Dear colleague,

The bleaching-front formula for methyl-bond photolysis assumes that intact methyl bonds are the sole absorbers. Suppose that the phenyl bridges in your organosilicate film absorb too, and that they stay intact. The front then falls behind the formula, by an amount derived here.

Let $F$ be the incident photon fluence (photons per area), $x$ the depth, $n$ the density of intact methyl bonds and $i$ the local photon flux divided by the incident flux. A methyl bond has absorption cross section $s$ and breaks with yield $q$ per photon it absorbs. The bridges add a constant absorption coefficient $b$. For monochromatic light at normal incidence, without reflection or scattering, and for immobile bonds lost by photolysis alone,
\begin{equation}
\frac{\partial n}{\partial F}=-qsni,\qquad
\frac{\partial i}{\partial x}=-(sn+b)\,i,
\end{equation}
with $n(x,0)=n_0$ and $i(0,F)=1$. The assumption enters the second equation, as $b=0$.

Define the local dose $A=qs\int_0^F i\,dF'$. The first equation gives $n=n_0e^{-A}$. Multiplying the second by $qs$ and integrating over fluence gives
\begin{equation}
\frac{\partial A}{\partial x}=-sn_0\left(1-e^{-A}\right)-bA .
\end{equation}
With $f=qsF$, $\beta=b/(sn_0)$ and $A=f$ at the surface,
\begin{equation}
sn_0x=\int_A^f\frac{da}{1-e^{-a}+\beta a}.
\end{equation}
For $\beta=0$ the integral is $\ln[(e^f-1)/(e^A-1)]$, hence
\begin{equation}
\frac{n}{n_0}=\frac{1}{1+e^{-sn_0x}\left(e^{qsF}-1\right)} .
\end{equation}

Call the depth where $n=n_0/2$, that is $A=\ln 2$, the front; it exists for $f>\ln 2$. For $\beta=0$ it lies at $x_0=\ln(e^f-1)/(sn_0)$, and at high dose it advances by $q/n_0$ per unit fluence. Expanding the integrand to first order in $\beta$ at fixed $f$ gives
\begin{equation}
x_{1/2}=x_0-\frac{\beta J}{sn_0},\qquad
J=\int_{\ln 2}^{f}\frac{a\,da}{(1-e^{-a})^2}.
\end{equation}
The integral is
\begin{equation}
\begin{split}
J={}&\frac{f^2}{2}+(f+1)\ln(1-e^{-f})-\mathrm{Li}_2(e^{-f})\\
&-\frac{f}{e^f-1}+2\ln2+\frac{\pi^2}{12},
\end{split}
\end{equation}
where $\mathrm{Li}_2(z)=\sum_{k\ge1}z^k/k^2$. At large $f$ the leading term is $f^2/2$, so the leading shift is $-\tfrac12 b\,(qF/n_0)^2$, which does not contain $s$. To first order in $b$, the high-dose advance becomes
\begin{equation}
\frac{dx_{1/2}}{dF}=\frac{q}{n_0}\left(1-\frac{bqF}{n_0}\right).
\end{equation}

For the size, take a model of your film with these assumed parameters: $n_0=$ 10 nm$^{-3}$, $s=$ 0.004 nm$^2$, $q=$ 0.1, and bridges of density 1 nm$^{-3}$ and cross section 0.001 nm$^2$. Then $b=$ 0.00100 nm$^{-1}$ and $\beta=$ 0.0250. At a fluence of 15000 nm$^{-2}$, $f=$ 6. The formula without bridge absorption puts the front at 150 nm. The first correction pulls it back by 12.6 nm, or 8.41 per cent, to 137 nm. Numerical integration with the full denominator gives 138 nm, so the first-order result overcorrects by 1.12 nm. The first-order high-dose advance per unit fluence is reduced by 15 per cent at this dose. In this model, a yield inferred from the front depth with $b=0$ would therefore come out too low.

The expansion to first order in $\beta$ is compared in the figure with the full integral and with the $b=0$ formula, as front depth against fluence for the model film, with $\beta=$ 0.0250, $sn_0=$ 0.0400 nm$^{-1}$ and $q=$ 0.1 held fixed. With bridge absorption the front falls further and further behind the $b=0$ formula as the fluence grows. The first-order curve stays close to the full integral at low fluence, then drops visibly below it.

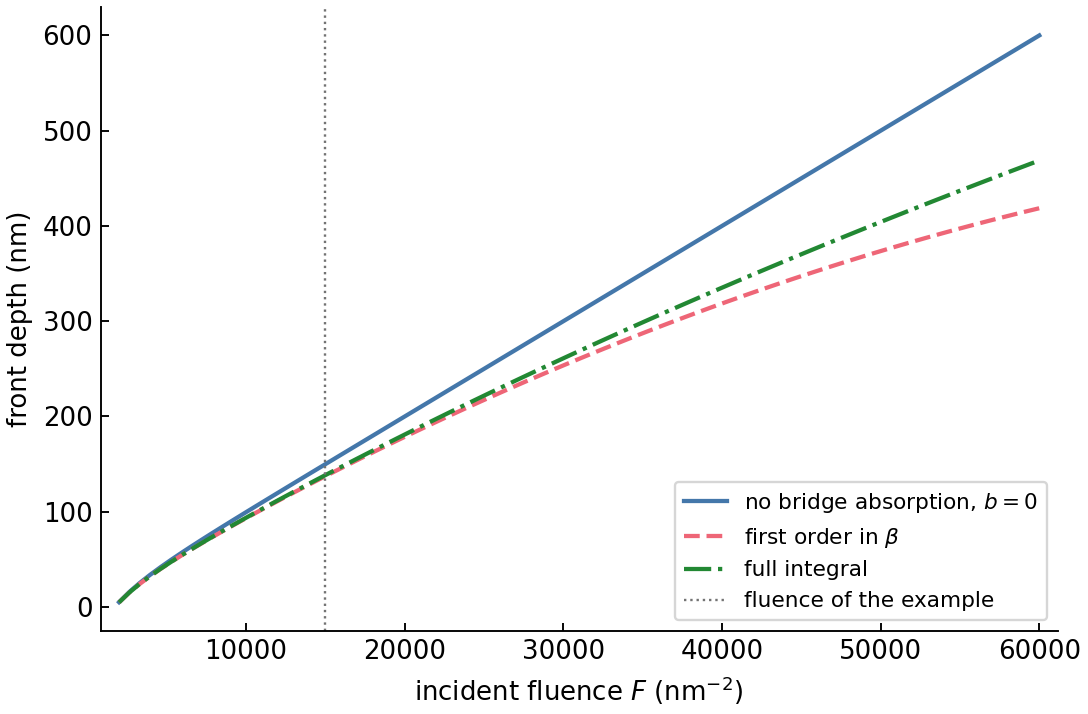

